# How easily do the steps take up atoms?

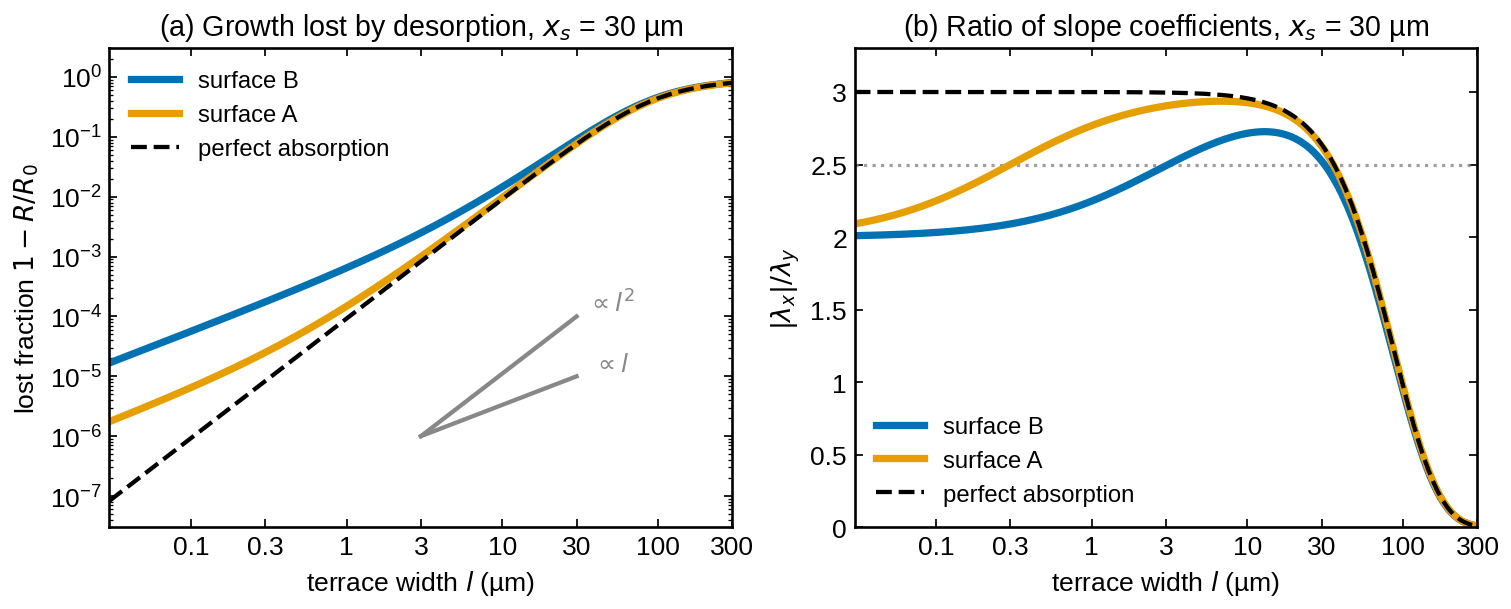

**Ilse:** Two model crystals grow as atoms diffuse across terraces to the steps. I want each one's attachment length $d$, which is larger the more slowly steps take up atoms. Panel (b) won't give it. It compares the growth rate's quadratic responses to tilt across the steps, $\lambda_x$, and along them, $\lambda_y$. Both solid curves head for 2 on the left, whatever $d$ is.

**Tendai:** I think it does give it. Follow the dotted line from the left. It meets orange first, and blue only on much wider terraces. The level 2 is shared, but the place where each curve leaves it isn't.

**Ilse:** Granted, the place differs. But how does a place become a length?

**Tendai:** Through the atoms lost by desorption. On terraces much narrower than the diffusion length $x_s$, the lost fraction has two parts:

$$\frac{l^2}{12x_s^2}+\frac{d\,l}{2x_s^2}$$

The first is the price of crossing the terrace, the second of waiting at the step. Mean slope goes as $1/l$, so they vary as slope$^{-2}$ and slope$^{-1}$. Differentiating gives a ratio of 3 for the first alone and 2 for the second alone.

**Ilse:** And 2.5 is a mixture.

**Tendai:** A definite one: the waiting loss is twice the crossing loss. So $6d/l=2$, or $d=l/3$. Blue crosses near 3 µm, so its $d$ is about 1 µm.

**Ilse:** Blue crosses the line again, beyond 30 µm.

**Tendai:** So do the other two curves, at almost the same place, including the one with $d=0$. That descent reflects $x_s$, so only the left crossing serves us.

**Ilse:** Then I divide orange's left crossing by three. Can panel (a) check it?

**Tendai:** Yes, at its left edge, where waiting dominates both solid curves. With equal $x_s$, their losses should stand nearly in the ratio of the two $d$ values. Count the decades between them.

**Ilse:** It agrees. For real data, I'd first have to check that atoms attach equally easily from both sides, as they do in this model.